Dear Clara,

Three moments of an averaged density of states, together with the composition, determine the site-energy difference and the hopping strength of a one-orbital Si--Ge alloy. They also leave one check of the randomness of the alloy.

\textbf{Model and data.} Each site of an infinite diamond lattice carries one orthonormal orbital. A site is Ge with probability $x$ and Si with probability $1-x$, independently of all others. The real hopping element $t$ is the same on every nearest-neighbour bond, whatever the two atoms are. I write $\delta$ for the Ge site energy minus the Si site energy, and $\varepsilon_i$ for the energy of site $i$ measured from the mean site energy, so that $\langle\varepsilon_i\rangle=0$. The density of states is normalised to one per site. Hopping has no diagonal element, so the mean of the spectrum is the mean site energy, and the moments about it are
\begin{equation}
\mu_n=\langle (H^n)_{00}\rangle ,\qquad
H=\sum_i \varepsilon_i |i\rangle\langle i| + t\sum_{\langle ij\rangle}\bigl(|i\rangle\langle j|+|j\rangle\langle i|\bigr).
\end{equation}

The following readings are made up for this exercise and rounded as data are. The errors are standard deviations, taken as independent.

\begin{center}
\begin{tabular}{lll}
quantity & value & error \\ \hline
$x$ & 0.20 & 0.005 \\
$\mu_2$ ($\mathrm{eV}^2$) & 1.87 & 0.01 \\
$\mu_3$ ($\mathrm{eV}^3$) & 0.293 & 0.006 \\
$\mu_4$ ($\mathrm{eV}^4$) & 6.57 & 0.06
\end{tabular}
\end{center}

The task is to find $\delta$ and $|t|$, and to test whether $\mu_4$ agrees with independent site occupations.

\textbf{Counting walks.} The element $(H^n)_{00}$ is a sum over closed walks of $n$ steps from site 0. A step is either a hop to one of four neighbours, with factor $t$, or a stay on site $i$, with factor $\varepsilon_i$. Every hop changes the sublattice, so a closed walk has an even number of hops.

For $n=2$ there are two stays, or a hop out and back. With $s=\langle\varepsilon^2\rangle$,
\begin{equation}
\mu_2=4t^2+s .
\label{m2}
\end{equation}
For $n=3$, a walk with two hops has a single stay, and its average vanishes because $\langle\varepsilon_i\rangle=0$. Three stays remain:
\begin{equation}
\mu_3=\langle\varepsilon^3\rangle .
\label{m3}
\end{equation}

For $n=4$, consider first four hops. If the walk is back at site 0 after two hops, there are $4\cdot4=16$ choices. If it is on a second neighbour, there are $4\cdot3=12$ ways to get there, and the diamond lattice has no four-membered ring, so the return follows the same path. This makes 28 walks.

Next take two hops, through a neighbour $j$, and two stays. Both stays fall on site 0 in three orders and on $j$ in one order. One stay on each site occurs in two orders, but $\langle\varepsilon_0\varepsilon_j\rangle=0$ for independent sites. The four neighbours therefore give $4\cdot4\,t^2s$. Adding four stays,
\begin{equation}
\mu_4=28t^4+16t^2s+\langle\varepsilon^4\rangle .
\label{m4}
\end{equation}

\textbf{Inversion.} The site energies are $-x\delta$ for Si and $(1-x)\delta$ for Ge. With $p=x(1-x)$,
\begin{equation}
s=p\,\delta^2,\qquad
\langle\varepsilon^3\rangle=p(1-2x)\,\delta^3,\qquad
\langle\varepsilon^4\rangle=p(1-3p)\,\delta^4 .
\label{bin}
\end{equation}
For $x\neq 1/2$, equations \eqref{m2} and \eqref{m3} then give
\begin{equation}
\delta=\left[\frac{\mu_3}{p(1-2x)}\right]^{1/3},\qquad
|t|=\frac12\sqrt{\mu_2-p\,\delta^2}.
\label{inv}
\end{equation}
The real cube root fixes the sign of $\delta$. The sign of $t$ stays open, because these moments contain $t$ in even powers. The data yield $\delta=1.451\,\mathrm{eV}$, $s=0.337\,\mathrm{eV}^2$ and $|t|=0.6191\,\mathrm{eV}$. In this model the Ge level thus lies above the Si level.

\textbf{Errors of the parameters.} I carry the errors to first order. Since $dp/dx=1-2x$ and $(1-2x)^2=1-4p$, the logarithmic derivative of the first part of \eqref{inv} is
\begin{equation}
\frac{d\delta}{\delta}=\frac13\left[\frac{d\mu_3}{\mu_3}-\frac{1-6p}{p(1-2x)}\,dx\right].
\label{dd}
\end{equation}
Inserting this in $ds/s=(1-2x)\,dx/p+2\,d\delta/\delta$ gives
\begin{equation}
\frac{ds}{s}=\frac{2}{3}\frac{d\mu_3}{\mu_3}+\frac{dx}{3p(1-2x)},
\qquad
d|t|=\frac{d\mu_2-ds}{8|t|}.
\label{ds}
\end{equation}
Independent contributions add in quadrature, so
\begin{equation}
\sigma_\delta=0.010\,\mathrm{eV},\qquad
\sigma_s=0.0074\,\mathrm{eV}^2,\qquad
\sigma_{|t|}=0.0025\,\mathrm{eV}.
\end{equation}
Here $1-6p=0.04$, and the composition contributes less to $\sigma_\delta$ than $\mu_3$ does. In $\sigma_s$ the order is reversed: the composition contributes more. A better composition reading would therefore sharpen $s$ more than a better $\mu_3$, if either error were removed entirely.

How strongly does the inferred $\delta$ depend on the composition reading? The plot shows $\delta$ from \eqref{inv} against $x$, with $\mu_3$ held at its reading of $0.293\,\mathrm{eV}^3$ and at one standard deviation, $0.006\,\mathrm{eV}^3$, above and below it. The measured composition $x=0.20$ lies close to the flat minimum of each curve, so a small error in $x$ hardly moves $\delta$, while an error in $\mu_3$ shifts the whole curve.

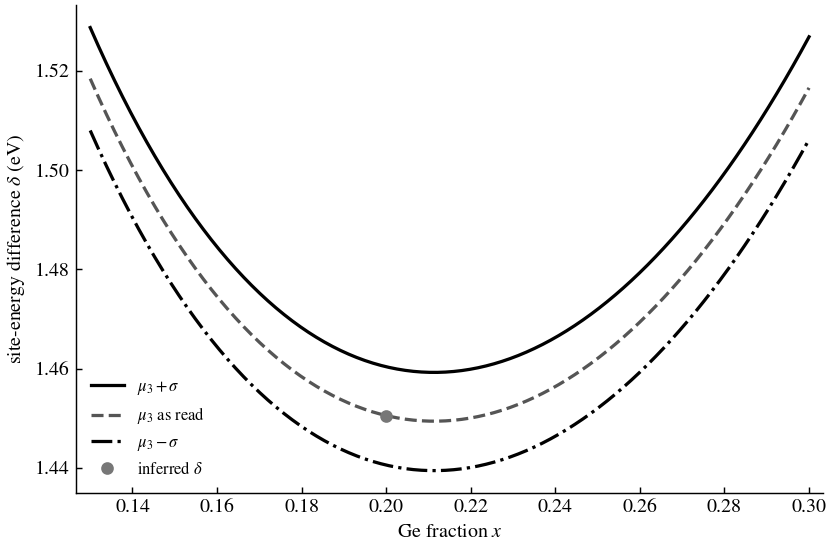

\textbf{The fourth moment as a check.} Equation \eqref{bin} and $(1-2x)^2=1-4p$ imply $\langle\varepsilon^4\rangle=s^2+\mu_3^2/s$. With $4t^2=\mu_2-s$, equation \eqref{m4} becomes a prediction from the other data:
\begin{equation}
M=\frac74\mu_2^2+\frac12\mu_2s-\frac54s^2+\frac{\mu_3^2}{s}.
\label{pred}
\end{equation}
Its value is $6.548\,\mathrm{eV}^4$, and the residual is $R=\mu_4-M=0.022\,\mathrm{eV}^4$.

The errors of $\delta$ and $|t|$ are correlated, because both depend on $\mu_3$ and $x$. I therefore expand $M$ in the original data. With
\begin{equation}
K=\frac{\mu_2}{2}-\frac{5s}{2}-\frac{\mu_3^2}{s^2}
\end{equation}
and $ds$ from \eqref{ds},
\begin{equation}
dM=\left(\frac{7\mu_2}{2}+\frac s2\right)d\mu_2
+\left(\frac{2\mu_3}{s}+\frac{2Ks}{3\mu_3}\right)d\mu_3
+\frac{Ks}{3p(1-2x)}\,dx .
\end{equation}
Adding these three contributions and the error of $\mu_4$ in quadrature gives $\sigma_R=0.090\,\mathrm{eV}^4$. The residual is smaller than one standard deviation, so the readings are compatible with independent occupations. The mixed term $16t^2s$ amounts to $2.06\,\mathrm{eV}^4$, more than twenty times $\sigma_R$; without it the check would fail.

\textbf{What the residual can tell you.} Suppose now that neighbouring occupations are correlated, with $\langle\varepsilon_0\varepsilon_j\rangle=a\,s$ on every bond and the same composition on each site. The averages in $\mu_2$ and $\mu_3$ involve one site at a time, so \eqref{inv} is unchanged. In $\mu_4$, the two walks per neighbour with one stay on each site now survive. They add $4\cdot2\,t^2as$, hence
\begin{equation}
a=\frac{R}{8t^2s}.
\end{equation}
With $t^2$ and $s$ held at their inferred values, this gives $a=0.02$ with a standard deviation of $0.09$. A positive $a$ would mean that like atoms are neighbours more often than in the independent alloy, a negative $a$ less often. These data do not distinguish $a$ from zero.

The inferred parameters are
\begin{equation}
\delta=(1.451\pm0.010)\,\mathrm{eV},\qquad
|t|=(0.6191\pm0.0025)\,\mathrm{eV}.
\end{equation}

Yours,

Jonas